# Alumina formed by trimethylaluminium reduction of a native oxide

**Problem.** A uniform planar oxide $\mathrm{M}_x\mathrm{O}_y$ of thickness $h$ on GaAs is reduced completely by trimethylaluminium, $\mathrm{Al(CH_3)_3}$, supplied in excess. All its oxygen is retained as a uniform $\mathrm{Al_2O_3}$ film of the same area. No other oxygen enters, and the other products add nothing to the film. Find the alumina thickness $d$, and evaluate it for $h$ = 1 nm of (a) $\mathrm{As_2O_3}$ and (b) $\mathrm{As_2O_5}$.

Let $V_\mathrm{ox}$ and $V_\mathrm{A}$ be the volumes per mole of formula units of the native oxide and of alumina. Use the assumed values 30 cm³/mol for $\mathrm{Al_2O_3}$, 50 cm³/mol for $\mathrm{As_2O_3}$ and 55 cm³/mol for $\mathrm{As_2O_5}$. The resulting thicknesses are those of this model.

## Wrong attempt

The amount of native oxide per unit area is

$$n_\mathrm{ox}=\frac{h}{V_\mathrm{ox}}.\qquad\text{(W1)}$$

"Metal atoms are conserved, so each M atom is replaced by one Al atom." The amount of alumina per unit area, $n_\mathrm{A}$, would then obey

$$2n_\mathrm{A}=x\,n_\mathrm{ox},\qquad\text{(W2, wrong)}$$

giving

$$d_\mathrm{w}=n_\mathrm{A}V_\mathrm{A}=h\,\frac{x}{2}\,\frac{V_\mathrm{A}}{V_\mathrm{ox}}.\qquad\text{(W3, wrong)}$$

This yields 0.600 nm for (a) and 0.545 nm for (b).

## The symptom

Count the oxygen atoms per unit area, with $N_0$ the Avogadro constant. The native oxide holds $yhN_0/V_\mathrm{ox}$, whereas the predicted alumina holds

$$\frac{3d_\mathrm{w}N_0}{V_\mathrm{A}}=\frac{3x}{2}\,\frac{hN_0}{V_\mathrm{ox}}.$$

In (b) there are 54.7 atoms per nm² before the reaction and 32.8 after it. Two of every five oxygen atoms have disappeared, contradicting the premise that all are retained.

## The faulty line

The fault is (W2). Each element is conserved separately: aluminium arrives from the gas, and M passes into the other products. No conservation law equates their numbers. The element that links the old film to the new one is oxygen.

## Mended derivation

Line (W1) stands. Since the precursor contains no oxygen, the oxygen balance is

$$3n_\mathrm{A}=y\,n_\mathrm{ox}.$$

With $d=n_\mathrm{A}V_\mathrm{A}$,

$$\boxed{d=h\,\frac{y}{3}\,\frac{V_\mathrm{A}}{V_\mathrm{ox}}}$$

The aluminium balance then requires $2y/3$ precursor molecules per formula unit of oxide, where (W2) took $x$.

## Size of the error

Dividing (W3) by the mended result gives

$$\frac{d_\mathrm{w}}{d}=\frac{3x}{2y}=\frac{3}{q},$$

where $q=2y/x$ is the mean oxidation state of M, with oxygen counted as $-2$. The ratio is independent of $h$ and of the assumed volumes. The slip underestimates $d$ for $q>3$ and overestimates it for $q<3$.

Dividing the faulty thickness by the mended one thus gives a single curve for all oxides, $d_\mathrm{w}/d=3/q$, plotted here against $q$. It crosses the line $d_\mathrm{w}=d$ only at $q=3$, exactly where $\mathrm{As_2O_3}$ lies. For $\mathrm{As_2O_5}$, at $q=5$, the ratio has fallen to 0.60.

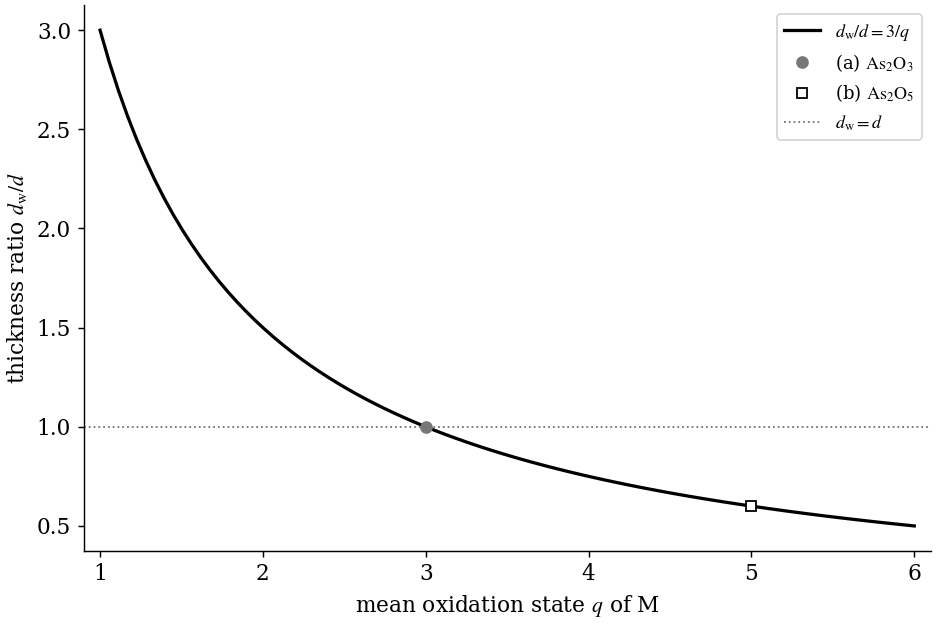

| Oxide | $q$ | $d_\mathrm{w}$ (nm) | $d$ (nm) | $d_\mathrm{w}/d$ |
|---|---|---|---|---|
| (a) $\mathrm{As_2O_3}$ | 3 | 0.600 | 0.600 | 1 |
| (b) $\mathrm{As_2O_5}$ | 5 | 0.545 | 0.909 | 3/5 |

For 1 nm of $\mathrm{As_2O_3}$ on GaAs the model gives **0.600 nm of alumina, and the numerical error of the slip is zero**. Because $\mathrm{As_2O_3}$ and $\mathrm{Al_2O_3}$ share the ratio $x:y=2:3$, the faulty argument reaches the right number, and case (a) cannot distinguish the two formulas. For $\mathrm{As_2O_5}$ the same argument falls short by 0.364 nm, or 40 %.